# Dry-bed abatement: initial slip and minimum bed depth

## Question (20 marks)

Nitrogen carrying 1 percent silane by mole enters a fresh bed of copper oxide granules. The outlet limit is 1 ppm by mole. The gas is ideal, at 300 K and 100 kPa, and its superficial velocity is 5 cm/s. The bed is to serve for 8 hours, counted from the moment at which the first silane-bearing gas reaches the outlet.

The granules are represented by a model with two assumed parameters: a first-order uptake coefficient $k$ of 1 s⁻¹ and a capacity $q_s$ of 2000 mol of silane per m³ of bed. All depths and slips below are therefore results of this model bed.

- **(a)** Find the outlet concentration of the fresh bed and the minimum depth that meets the limit at zero loading. (5 marks)
- **(b)** Find the depth that meets the limit for the whole service, rounded up to a whole centimetre. (8 marks)
- **(c)** Find the error made by sizing the bed by capacity alone. (4 marks)
- **(d)** The silane flow is kept, but nitrogen is added until the total flow is 2 times as large. Find the new depths for (a) and (b). (3 marks)

## Conventions and premises

- $u$ is the volumetric gas flow divided by the empty cross-section of the bed.
- $c$ is moles of silane per volume of gas, and $q$ is moles of silane taken up per volume of bed.
- $k$ refers to bed volume: a fresh bed takes up $kc$ moles per bed volume and time.
- Uptake is irreversible. Its rate falls in proportion to the free capacity, so it equals $kc(1-q/q_s)$.
- The flow is plug flow without axial dispersion. Temperature, pressure, $u$ and the void fraction $\varepsilon$ are uniform and constant.
- At the start the bed holds silane-free nitrogen and $q=0$. The inlet concentration is then held at $c_0$.

At uniform temperature and pressure, the ratio of concentrations equals the ratio of mole fractions. The inlet concentration is $c_0=y_0p/(RT)$, which gives 0.401 mol/m³. The limit as a fraction of the feed is $x_b=c_b/c_0$, and $1/x_b$ is 10000.

## Wrong attempt: this answer earns no marks for the depth

> **The following solution is wrong.**
>
> **Line 1.** During the service time $\theta_s$, each unit of cross-section receives $u c_0\theta_s$ moles of silane, which is 577 mol/m².
>
> **Line 2.** A bed of depth $L$ can hold $q_sL$ moles per unit of cross-section.
>
> **Line 3.** As long as free capacity remains, the bed takes up all the silane, so the outlet concentration is zero until the bed is full.
>
> **Line 4.** The bed must become full at the end of service, hence
> $$L=\frac{u c_0\theta_s}{q_s}.$$
>
> **Wrong answer:** a depth of 28.9 cm is enough.

## The symptom

The answer contains neither $k$ nor $c_b$. Two tests follow from this.

1. **Change the limit.** If the permitted outlet concentration is made ten times smaller, the attempt returns the same depth.
2. **Let the uptake coefficient go to zero.** A bed with $k=0$ removes nothing, and its outlet concentration is $c_0$. The attempt still returns the same finite depth and still promises a clean outlet.

A depth that is meant to secure an outlet concentration has to respond to both quantities. The formula in line 4 answers a different question: how much bed is needed to store a given amount of silane.

## The faulty line

Line 3 is the faulty line. Lines 1 and 2 are correct counts of moles.

Free capacity states how much silane the bed can still hold. It does not state how fast the silane is taken up. In a fresh slice of thickness $dz$, the uptake per unit of cross-section and time is $kc\,dz$, while the gas carries $uc$ into the slice. The slice therefore removes the fraction $k\,dz/u$ of what enters it. Each further slice removes the same fraction of a smaller stream. For finite $kL/u$, some silane leaves the bed even though the first silane-bearing gas meets only fresh solid on its way.

## Mended derivation

### Step 1: the balance along the moving gas

The silane balances for gas and solid are

$$\varepsilon\frac{\partial c}{\partial t}+u\frac{\partial c}{\partial z}=-kc\left(1-\frac{q}{q_s}\right),\qquad \frac{\partial q}{\partial t}=kc\left(1-\frac{q}{q_s}\right).$$

The gas in the voids moves at $u/\varepsilon$, so the first silane-bearing gas reaches position $z$ at $t=\varepsilon z/u$. Let $\theta=t-\varepsilon z/u$ be the time since that arrival. With $z$ and $\theta$ as variables, the balances become

$$u\frac{\partial c}{\partial z}=-kc\left(1-\frac{q}{q_s}\right),\qquad \frac{\partial q}{\partial\theta}=kc\left(1-\frac{q}{q_s}\right).$$

"Time zero" at the outlet means $\theta=0$ at $z=L$.

### Step 2: initial slip, part (a)

At $\theta=0$ the gas meets solid that has taken up nothing, so $q=0$ at every $z$. The first balance reduces to $u\,dc/dz=-kc$. With $c=c_0$ at $z=0$ its solution is

$$\boxed{\frac{c(L)}{c_0}=e^{-kL/u}\quad\text{at zero loading.}}$$

The condition $c(L)\le c_b$ gives $kL/u\ge\ln(c_0/c_b)$, and therefore

$$\boxed{L\ge L_{\min}=\frac{u}{k}\ln\frac{c_0}{c_b}.}$$

The length $u/k$ is 5 cm and the logarithm is 9.21. The minimum depth is

**$L_{\min}$ = 46.1 cm.**

The corresponding contact time, based on the empty bed, is $L_{\min}/u=\ln(c_0/c_b)/k$, or 9.21 s.

Neither $q_s$ nor $\theta_s$ appears in $L_{\min}$. A larger capacity at the same $k$ does not reduce the initial slip.

Loading cannot relax this condition. Since $0\le 1-q/q_s\le1$, the balance gives $\partial c/\partial z\ge -kc/u$ at every $\theta\ge0$. Hence $c\,e^{kz/u}$ does not decrease with $z$, and $c(L)\ge c_0e^{-kL/u}$ throughout the service.

### Step 3: the loaded bed

Define the dimensionless quantities

$$X=\frac{c}{c_0},\qquad w=1-\frac{q}{q_s},\qquad N=\frac{kz}{u},\qquad \tau=\frac{kc_0\theta}{q_s}.$$

The two balances become

$$\frac{\partial X}{\partial N}=-Xw,\qquad \frac{\partial w}{\partial\tau}=-Xw,$$

with $X=1$ at $N=0$ and $w=1$ at $\tau=0$.

Both right-hand sides are equal, so $\partial X/\partial N=\partial w/\partial\tau$. A function $\varphi(N,\tau)$ therefore exists with $X=\partial\varphi/\partial\tau$ and $w=\partial\varphi/\partial N$. It obeys

$$\frac{\partial^2\varphi}{\partial N\,\partial\tau}+\frac{\partial\varphi}{\partial N}\frac{\partial\varphi}{\partial\tau}=0,$$

which is the same as $\partial^2 e^{\varphi}/\partial N\,\partial\tau=0$. Thus $e^{\varphi}$ is a function of $N$ plus a function of $\tau$.

Choose $\varphi(0,0)=0$. The boundary values then require $\varphi(0,\tau)=\tau$ and $\varphi(N,0)=N$, so that

$$e^{\varphi}=e^{\tau}+e^{N}-1.$$

Differentiation with respect to $\tau$ gives the outlet concentration of a bed with $N=kL/u$:

$$\boxed{X=\frac{e^{\tau}}{e^{\tau}+e^{N}-1}.}$$

At $\tau=0$ this returns $X=e^{-N}$, the result of step 2. Its time derivative is

$$\frac{\partial X}{\partial\tau}=\frac{e^{\tau}(e^{N}-1)}{(e^{\tau}+e^{N}-1)^2}>0\quad\text{for }N>0.$$

The outlet concentration rises throughout the service. A bed that meets the limit at the end of service therefore meets it from the start.

### Step 4: depth for the whole service, part (b)

At the end of service $\tau=\tau_s=kc_0\theta_s/q_s$, which is 5.77. Setting $X=x_b$ there and solving for $e^N$ gives

$$e^{N}=1+e^{\tau_s}\left(\frac1{x_b}-1\right),$$

$$\boxed{L_{\mathrm{req}}=\frac{u}{k}\ln\left[1+e^{\tau_s}\left(\frac1{x_b}-1\right)\right].}$$

For $\theta_s=0$ this becomes $L_{\min}$. A bed of depth $L_{\min}$ thus reaches the limit with the very first gas and has no service time left.

Let $L_{\mathrm{cap}}=uc_0\theta_s/q_s$ denote the depth from the wrong attempt. Since $kL_{\mathrm{cap}}/u=\tau_s$, the required depth can be compared with a sum:

$$L_{\mathrm{cap}}+L_{\min}-L_{\mathrm{req}}=-\frac{u}{k}\ln\left[1-x_b\left(1-e^{-\tau_s}\right)\right]\ge0.$$

The sum of the capacity depth and the slip depth is therefore sufficient. For the present data it exceeds the required depth by 0.00498 mm.

The numerical result is $L_{\mathrm{req}}$ = 74.9 cm. Rounded up to a whole centimetre:

**Specified depth = 75 cm.**

With this depth, the outlet carries 0.983 ppm at the end of service, which is below the limit.

## Size of the error, part (c)

The wrong attempt gives 28.9 cm, and the requirement is 74.9 cm. The bed must be 2.60 times as deep as the attempt states. The missing depth is 46.1 cm.

The fresh-bed formula gives the outlet of the undersized bed at time zero as 31.1 ppm. This is 31.1 times the limit, before any capacity has been used at the outlet.

The error persists to the end. For the capacity-sized bed $N=\tau_s$, so its final outlet concentration is

$$\frac{c}{c_0}=\frac{1}{2-e^{-\tau_s}}>\frac12.$$

More than half of the feed concentration then leaves the bed. This inequality holds for every finite service time, so capacity sizing fails for any limit below half the feed concentration.

The table compares four depths with the same feed and service time.

| Basis of sizing | Depth in cm | Outlet at time zero in ppm | Outlet at end of service in ppm |
|---|---:|---:|---:|
| Capacity alone (wrong) | 28.9 | 31.1 | 5010 |
| Capacity times 1.5 (wrong) | 43.3 | 1.73 | 528 |
| Zero-loading minimum | 46.1 | 1 | 312 |
| Whole service, rounded up | 75 | 0.00306 | 0.983 |

The second row shows that a capacity margin of this size does not cure the fault: the bed is still shallower than $L_{\min}$ and exceeds the limit at time zero. The third row shows that taking the larger of $L_{\mathrm{cap}}$ and $L_{\min}$ does not suffice either. That bed passes at time zero and exceeds the limit afterwards.

The outlet at time zero is compared with the outlet at the end of the 8-hour service for beds of different depth, with a feed of 1 percent silane ($c_0$ = 0.401 mol/m³), $u$ = 5 cm/s, $k$ = 1 s⁻¹ and $q_s$ = 2000 mol/m³ held fixed. The curve for time zero falls to the limit at $L_{\min}$ = 46.1 cm, the curve for the end of service only at $L_{\mathrm{req}}$ = 74.9 cm. At the capacity depth both curves lie above the limit.

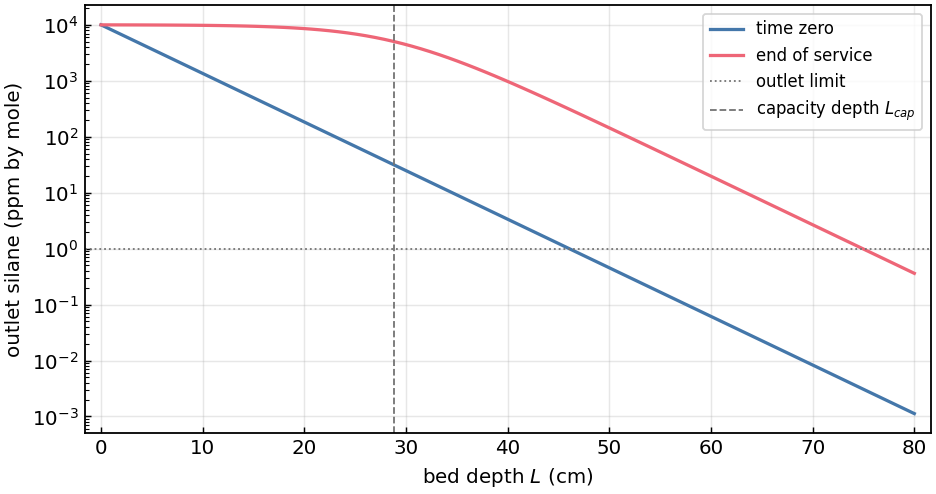

The capacity depth reaches $L_{\min}$ when $\tau_s=\ln(c_0/c_b)$, which means a service time of

$$\theta^*=\frac{q_s}{kc_0}\ln\frac{c_0}{c_b}.$$

This is 12.8 hours. For every shorter service, including the one in the question, capacity sizing already fails with the first gas.

### Check by counting moles

The amount that slips through during service, divided by $q_su/k$ per unit of cross-section, is

$$\int_0^{\tau_s}X\,d\tau=\varphi(N,\tau_s)-N.$$

The amount stored in the bed, in the same unit, is

$$\int_0^{N}(1-w)\,dN'=N+\tau_s-\varphi(N,\tau_s).$$

Their sum is $\tau_s$, the amount fed in that unit. The balance closes.

For the capacity-sized bed, the slipped fraction of the feed is $\ln(2-e^{-\tau_s})/\tau_s$, which is 12.0 percent. The same fraction of the bed's capacity is still free at the end of service, because the total capacity equals the amount fed. This contradicts line 3 directly: silane leaves the bed while free capacity remains.

For the specified depth, the outlet averaged over the service is 0.170 ppm.

## Added nitrogen, part (d)

Let the total flow grow by a factor $n$ at constant silane flow. Then $u$ becomes $nu$ and $c_0$ becomes $c_0/n$, while $k$, $q_s$ and the outlet limit are taken as unchanged. The product $uc_0$ stays the same, so $L_{\mathrm{cap}}$ does not change. The slip depth does:

$$L_{\min}(n)=\frac{nu}{k}\ln\frac{c_0}{n c_b}.$$

Its derivative with respect to $n$ is $(u/k)\,[\ln(c_0/(nc_b))-1]$, which is positive for $n<c_0/(e\,c_b)$. The present factor lies in this range, so dilution raises the minimum depth: the shorter contact time outweighs the lower inlet concentration.

For the whole service, $\tau_s$ becomes $\tau_s/n$ and $1/x_b$ becomes $1/(nx_b)$:

$$L_{\mathrm{req}}(n)=\frac{nu}{k}\ln\left[1+e^{\tau_s/n}\left(\frac{1}{n x_b}-1\right)\right].$$

With $n$ = 2, the minimum depth at zero loading is **85.2 cm**, and the whole service requires 114.04 cm. Rounded up to a whole centimetre, the depth for the whole service is **115 cm**. The bed specified in part (b) is too shallow for the diluted stream. Sizing by capacity alone would show no change at all.

## Marks

| Part | Step | Marks |
|---|---|---:|
| (a) | Fresh-bed balance and exponential outlet | 3 |
| (a) | Minimum depth with its value | 2 |
| (b) | Balances with falling free capacity | 2 |
| (b) | Outlet concentration of the loaded bed | 4 |
| (b) | Required depth, rounded up | 2 |
| (c) | Line 3 identified as faulty | 2 |
| (c) | Missing depth and slip at time zero | 2 |
| (d) | Scaling of $u$ and $c_0$, both depths | 3 |